Dear colleague,

The gate area of a sense amplifier enters the energy of a memory read twice, with opposite effects. A larger input pair is better matched and can decide on a smaller bit-line swing, which saves charge on the bit lines, but it also has more capacitance of its own to recharge. I derive here the area at which the sum is least. It grows as the two-thirds power of the bit-line capacitance, and at this area the bit lines take twice the energy of the amplifier, if in each you count the part that depends on area. I then carry the result over to gates built from whole fins and evaluate it for a model FinFET array whose matching coefficient is improved.

1. Premises and conventions

By energy I mean the energy drawn from a supply of constant voltage V, per sense amplifier, in one complete read cycle that begins and ends in the precharged state. By A I mean the gate area of one of the amplifier's two nominally identical input transistors, measured along the channel surface. I treat A as continuous until section 9. When A is varied, the swing is adjusted with it and the other parameters are held fixed. The premises are these.

P1, bit lines. Each column has two bit lines, each of constant capacitance C to ground, and both are precharged to V. In a read the selected cell lowers one line by the swing ΔV and leaves the other at V. The discharge stops when the amplifier is fired. One amplifier serves m columns: all m develop the swing, and one of them is connected to the amplifier. The swing is the same throughout the array.

P2, thresholds. A gate consists of patches of fixed area A_p. The local threshold voltages of the patches are independent Gaussian variables with a common mean and a common variance s². The threshold of a transistor is the average over its patches, and different transistors are independent.

P3, decision. The offset V_os of an amplifier is the difference between the thresholds of its two input transistors, and it adds to the differential input. A read counts as correct if this sum has the sign of the input and exceeds in magnitude a margin V₀ ≥ 0, which does not depend on A.

P4, yield. The array has N amplifiers. The probability that all of them read both data values correctly must be at least Y, where 0 < Y < 1.

P5, amplifier. When fired, the amplifier is cut off from the bit lines and resolves to full logic levels. In each cycle a capacitance κcA + C₀ inside it is discharged from V to ground and recharged. Here c is the gate capacitance per unit area, the pure number κ counts all the switched capacitance that is scaled together with the input pair, and C₀ is the part that is not scaled. The input node that follows the falling bit line is one of the nodes that end at ground, so its whole recharge is counted here and its capacitance is no part of C.

P6, the rest of the circuit. All other consumption in a cycle adds up to an energy E_rest that depends neither on A nor on ΔV. The swing may not exceed a ceiling ΔV_max, with V₀ < ΔV_max ≤ V.

2. The energy of a bit-line swing

After a read, one line of each pair stands at V − ΔV. To bring it back to V the supply must deliver the charge CΔV. It delivers each element of that charge at its own voltage V, so it gives up the energy CVΔV. For the m columns that belong to one amplifier,

E_BL = mCVΔV.   (1)

You can check this by following the heat. While the cell discharges the line, the stored energy falls by

½C[V² − (V − ΔV)²] = CVΔV − ½CΔV²,

and this is dissipated in the cell. During the recharge, when the line stands at a voltage v, the precharge switch has V − v across it and passes the charge C dv. The switch therefore dissipates

∫ C(V − v) dv = ½CΔV²,

with the integral taken from V − ΔV to V. The quadratic terms cancel in the sum, which is CVΔV per column, in agreement with (1). The bit-line energy is thus linear in the swing, and the exponent of the final result will depend on this linearity.

3. The offset as a function of area

A gate of area A contains K = A/A_p patches. By P2 its threshold is the sum of K independent variables, each weighted by 1/K. Variances of independent variables add, and a weight enters a variance squared, so the variance of the threshold is

K · s²/K² = s²A_p/A.

The offset is the difference of two such thresholds. Their means are equal and cancel, while their variances add. A linear combination of independent Gaussian variables is Gaussian, so V_os is Gaussian with mean zero and twice the variance of a single threshold. Its standard deviation is

σ = M/√A,   with M = s√(2A_p).   (2)

This is Pelgrom's area law, and I use it from here on for continuous A. The matching coefficient M has the dimension of voltage times length, and better matching means smaller M. In my convention M describes the difference within a pair. The threshold of a single transistor has the standard deviation σ/√2, so a coefficient that you extract from single transistors must be multiplied by √2 before you insert it in these formulas.

4. The swing that the yield requires

By P1 the differential input is +ΔV for one data value and −ΔV for the other. By P3 the amplifier reads both correctly if

ΔV + V_os > V₀   and   −ΔV + V_os < −V₀.

These two inequalities together say that |V_os| < ΔV − V₀. Write z = (ΔV − V₀)/σ for the allowed offset in units of its standard deviation. An amplifier fails if its offset lies in either tail of the Gaussian beyond z, which for z ≥ 0 happens with the probability

p = 2 ∫ (2π)^(−1/2) exp(−y²/2) dy = erfc(z/√2),

the integral running from z to infinity. The N offsets are independent, so the probability that no amplifier fails is (1 − p)^N. This rises strictly from 0 towards 1 as z goes from 0 to infinity, and it therefore equals Y at a single value of z, the root of

erfc(z/√2) = 1 − Y^(1/N).   (3)

From now on z denotes this root. Equation (3) contains N and Y but not A, so z is a constant when we vary the area.

P4 is met by every swing of at least V₀ + zσ. By (1) the energy increases with the swing, so the cheapest of these is the smallest. With (2) it is

ΔV = V₀ + zM/√A.   (4)

5. The total energy

Inserting (4) in (1) gives the bit-line energy at the required yield:

E_BL = mCVV₀ + a/√A,   with a = mCVzM.   (5)

For the amplifier, the argument of section 2 applies with a swing equal to the full supply voltage. The supply delivers the charge (κcA + C₀)V at the voltage V, so

E_SA = C₀V² + bA,   with b = κcV².   (6)

Both a and b are positive. The first has the dimension of energy times length and the second that of energy per area. Adding (5), (6) and the remainder from P6, we have

E = E₀ + U(A),   U(A) = a/√A + bA,   (7)

where E₀ = mCVV₀ + C₀V² + E_rest collects everything that does not depend on area. A constant does not move a minimum, so the task is to minimise U. I shall call a/√A the bit-line term and bA the amplifier term.

6. The minimum

The first two derivatives of U are

dU/dA = b − (a/2) · A^(−3/2),

d²U/dA² = (3a/4) · A^(−5/2).

The second is positive for every A > 0, so the first increases strictly. The first tends to minus infinity as A tends to zero, and to the positive value b as A grows without bound. It therefore has a single zero, below which U falls and above which U rises. That zero is the global minimum. It satisfies A^(3/2) = a/(2b), so that

A_opt = (a/(2b))^(2/3).   (8)

To see how the energy is divided, multiply the condition dU/dA = 0 by twice the area. The result is

a/√A_opt = 2bA_opt.   (9)

At the optimum the bit-line term is twice the amplifier term. Two thirds of U go to the bit lines and one third to the amplifier, and the least value of U is

U_opt = 3bA_opt = 3(a²b/4)^(1/3).   (10)

The last form follows from (8), because b · (a/(2b))^(2/3) = (a²b/4)^(1/3).

The factor 2 and the exponent 2/3 have a common origin. Put a general positive exponent q in place of 1/2, so that the function to be minimised is aA^(−q) + bA. Its derivative vanishes where qaA^(−q) = bA. The best area is then (qa/b)^(1/(1+q)), and the first term is 1/q times the second. In our problem q = 1/2, because the offset falls as the inverse square root of the area and the bit-line energy is linear in the swing. This gives 1/(1 + q) = 2/3 and 1/q = 2.

If you measure the two supply branches separately, you obtain the full energies (5) and (6), whose ratio at the optimum is

E_BL/E_SA = (2bA_opt + mCVV₀)/(bA_opt + C₀V²).

This equals 2 when C₀V² = mCVV₀/2, and in particular when V₀ and C₀ both vanish. In other cases you must subtract the fixed parts before you compare with (9).

You can also locate the optimum from total energies without knowing E₀. Take three arrays that differ in amplifier area, with the areas A_r, 4A_r and 16A_r, and run each at its own swing (4). Put α = a/√A_r and β = bA_r. By (7) the differences of their energies are

D₁ = E(A_r) − E(4A_r) = α/2 − 3β,

D₂ = E(16A_r) − E(4A_r) = −α/4 + 12β.

Eliminating first α and then β gives D₁ + 2D₂ = 21β and 4D₁ + D₂ = 7α/4. Equation (8) reads A_opt = A_r(α/(2β))^(2/3) in these variables, and hence

A_opt = A_r [6(4D₁ + D₂)/(D₁ + 2D₂)]^(2/3).   (11)

7. The two-thirds law and its range

Now insert a and b from (5) and (6) in (8). One power of V cancels, leaving

A_opt = [mCzM/(2κcV)]^(2/3).   (12)

The swing at this area follows from (4), and the energy from (10):

ΔV_opt − V₀ = [2κcVz²M²/(mC)]^(1/3),   (13)

U_opt = 3(κc/4)^(1/3) (mCzM)^(2/3) V^(4/3).   (14)

Equation (12) is the two-thirds law. At fixed supply, matching, multiplexing, amplifier design, number of amplifiers and yield, the best gate area is proportional to C^(2/3). The least area-dependent energy grows with the same power, while the swing above the margin falls as C^(−1/3). If you make the bit-line capacitance eight times as large, the best amplifier has four times the area, it works with half the swing above the margin, and U_opt is four times as large. Had you kept the old amplifier, the bit-line term would have grown eightfold and U would have risen by the factor (2 · 8 + 1)/3 = 17/3.

I have still to impose the ceiling of P6. By (4), the condition ΔV ≤ ΔV_max is equivalent to

A ≥ A_min = [zM/(ΔV_max − V₀)]².

If A_opt is at least A_min, the ceiling leaves the minimum where it is. Setting the right side of (13) no larger than ΔV_max − V₀ and cubing, we can write this as a condition on the capacitance:

C ≥ C_lim = 2κcVz²M²/[m(ΔV_max − V₀)³].   (15)

Equations (8) to (14) thus describe the best design under the premises P1 to P6 together with (15). If C is below C_lim, all admissible areas lie above A_opt, where U rises with A. The best admissible area is then A_min, which does not depend on C.

8. What better matching buys

Let the matching coefficient change from M to rM, with 0 < r < 1 and the other parameters unchanged. Then a becomes ra and b stays as it was. Since C_lim is proportional to M², condition (15) holds after the change if it held before. By (12), (13) and (14), the best area, the swing above the margin and U_opt are all multiplied by the same factor r^(2/3).

Compare this with two simpler ways of using the improvement, both starting from the old optimum, where the terms are 2/3 and 1/3 of the old U_opt. You could keep the area and lower the swing. The bit-line term is then multiplied by r and the amplifier term is unchanged. Or you could keep the swing and shrink the amplifier. By (4) the area may then be multiplied by r², and the bit-line term is unchanged. In units of the old U_opt the three choices give

area kept: (2r + 1)/3,

swing kept: (2 + r²)/3,

area and swing both readjusted: r^(2/3).   (16)

With t = r^(1/3), the excesses of the first two over the third factorise:

(2t³ + 1)/3 − t² = (t − 1)²(2t + 1)/3,

(2 + t⁶)/3 − t² = (t² − 1)²(t² + 2)/3.

Both are positive for 0 < t < 1, so the least energy is reached by spending the improvement partly on a smaller amplifier and partly on a smaller swing.

In (12) and (14), C and M occur through their product CM. Multiplying M by r therefore lets you multiply C by 1/r at the same best area and the same U_opt. By (4) the swing above the margin is then r times its old value.

9. Missing the optimum, and whole fins

Put u = A/A_opt. By (9) and (10) the bit-line term is then 2U_opt/(3√u) and the amplifier term is uU_opt/3, so

U/U_opt = (2/√u + u)/3 = 1 + (√u − 1)²(√u + 2)/(3√u).   (17)

The second form follows from the identity y³ − 3y + 2 = (y − 1)²(y + 2) with y = √u. It shows once more that u = 1 is the global minimum, and it gives the cost of any other choice without reference to the parameters of the array. An amplifier of twice the best area raises U by 13.8 percent, and one of half the best area raises it by 10.9 percent.

For a FinFET I take a gate of length L that covers the two side walls and the top of a rectangular fin of height H and width w. Each fin contributes the gate area

A_f = L(2H + w).

An input transistor has a whole number n ≥ 1 of fins, so A = nA_f. I add the premise that (2) and (6) hold with the same M, κ, c and C₀ for every n. Let x = A_opt/A_f be the fin count that the continuous optimum asks for. Equation (8) gives a = 2b(xA_f)^(3/2), and with n fins the area-dependent energy becomes

U_n = bA_f (2x^(3/2)/√n + n).

One more fin changes it by

U_(n+1) − U_n = bA_f [1 − 2x^(3/2) (1/√n − 1/√(n + 1))].

Bringing the two fractions to a common denominator, and using (√(n + 1) − √n)(√(n + 1) + √n) = 1, we find

1/√n − 1/√(n + 1) = 1/[√(n(n + 1)) (√n + √(n + 1))].

The extra fin therefore lowers the energy if x exceeds the threshold

x_n = [√(n(n + 1)) (√n + √(n + 1))/2]^(2/3),   (18)

and raises it if x is below this threshold.

To place the thresholds, look at the two factors in the bracket. The geometric mean √(n(n + 1)) is greater than n and less than the arithmetic mean n + 1/2. The mean of √n and √(n + 1) is greater than √n and, because the square root is concave, less than √(n + 1/2). The bracket thus lies between n^(3/2) and (n + 1/2)^(3/2), which means that

n < x_n < n + 1/2.

The rule for choosing the fin count follows. For x ≥ 1, let k be the integer part of x. Every threshold with an index below k is less than x, so adding fins pays up to k. Every threshold with an index above k is greater than x, so adding fins beyond k + 1 does not pay. Take k + 1 fins if x > x_k, and k fins otherwise. For x < 1 take one fin. If the area so chosen is below A_min, take the smallest fin count that reaches A_min. The cost of rounding is given by (17) with u = n/x.

10. A FinFET array with improved matching

Take a supply of V = 0.8 V, an array of N = 4096 amplifiers with m = 4 columns each, and a required yield of Y = 0.999. The remaining parameters are assumed values of a model array, and the results are those of the model.

For the bit lines I assume C = 25 fF, a margin V₀ = 10 mV and a ceiling ΔV_max = 150 mV. For the amplifier I assume c = 30 fF/µm² and κ = 6. For the fins I assume L = 20 nm, H = 40 nm and w = 8 nm, which make A_f = 1760 nm². The matching coefficient is assumed to improve from M = 2 mV·µm to M = 1 mV·µm, so that r = 1/2. The values of C₀ and E_rest are not needed, since they do not enter U.

The yield allows a failure probability of p = 2.44 × 10⁻⁷ per amplifier, and the root of (3) is z = 5.16. Equation (6) gives b = 115 fJ/µm². Equation (5) gives a = 0.826 fJ·µm before the improvement and a = 0.413 fJ·µm after it. With the original matching, C_lim is 2.80 fF. This is below the assumed C, so (15) is met both before and after the improvement.

With the original matching, the best area is A_opt = 0.0234 µm². At this area the offset has a standard deviation of 13.1 mV, and the required swing is 77.5 mV. The bit-line term is 5.40 fJ and the amplifier term is 2.70 fJ, in the ratio 2 to 1, and together they make U_opt = 8.09 fJ.

With the improved matching, the best area is A_opt = 0.0148 µm². Although the amplifier is smaller, its offset has fallen to a standard deviation of 8.23 mV, and the swing to 52.5 mV. The bit-line term is 3.40 fJ and the amplifier term is 1.70 fJ, again in the ratio 2 to 1, and U_opt = 5.10 fJ. Area, swing above the margin and U_opt have each been multiplied by (1/2)^(2/3) = 0.630. In both cases the margin V₀ costs the bit lines a further 0.800 fJ, which belongs to E₀.

The area-dependent energy U of (7) is plotted against the gate area for the original M = 2 mV·µm and the improved M = 1 mV·µm, with C = 25 fF and the other parameters held fixed. By (10) the straight line 3bA crosses each curve at its minimum, so better matching moves the optimum down this line and lowers area and energy by the same factor. You can also see that both minima are shallow, so that missing the best area slightly costs little.

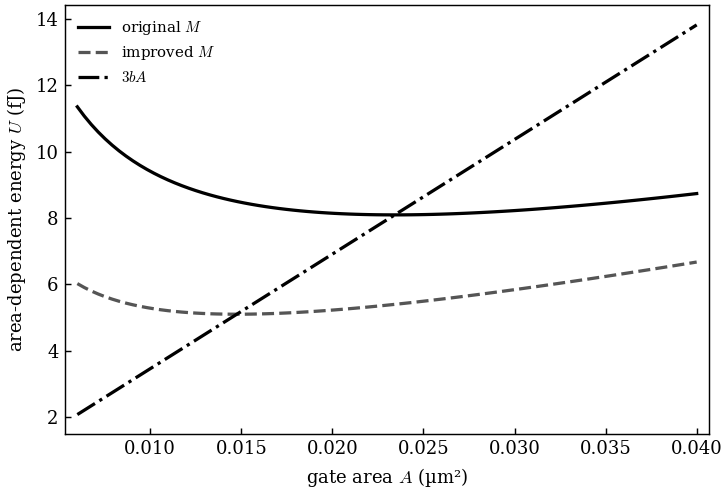

By (16), keeping the old area and lowering the swing would have given U = 5.40 fJ, and keeping the old swing and shrinking the amplifier would have given 6.07 fJ. Both exceed the new optimum. If instead you spend the improvement on bit lines of twice the capacitance, the best area returns to 0.0234 µm² and U_opt to 8.09 fJ, now at a swing of 43.7 mV.

Finally I round to whole fins, at the assumed C. Before the improvement x = 13.31, which is below the threshold 13.49 from (18), so each input transistor gets 13 fins. After it x = 8.38, which is below the threshold 8.49, so each gets 8 fins. The swings that (4) requires for these fin counts are 78.3 mV and 53.5 mV, both under the ceiling, and in each case the rounding raises U by less than a tenth of a percent. Halving the matching coefficient thus takes the best input transistor of this model array from 13 fins to 8, and lowers the area-dependent energy of a read from 8.10 fJ to 5.10 fJ per amplifier, a saving of 37.0 percent.

With best regards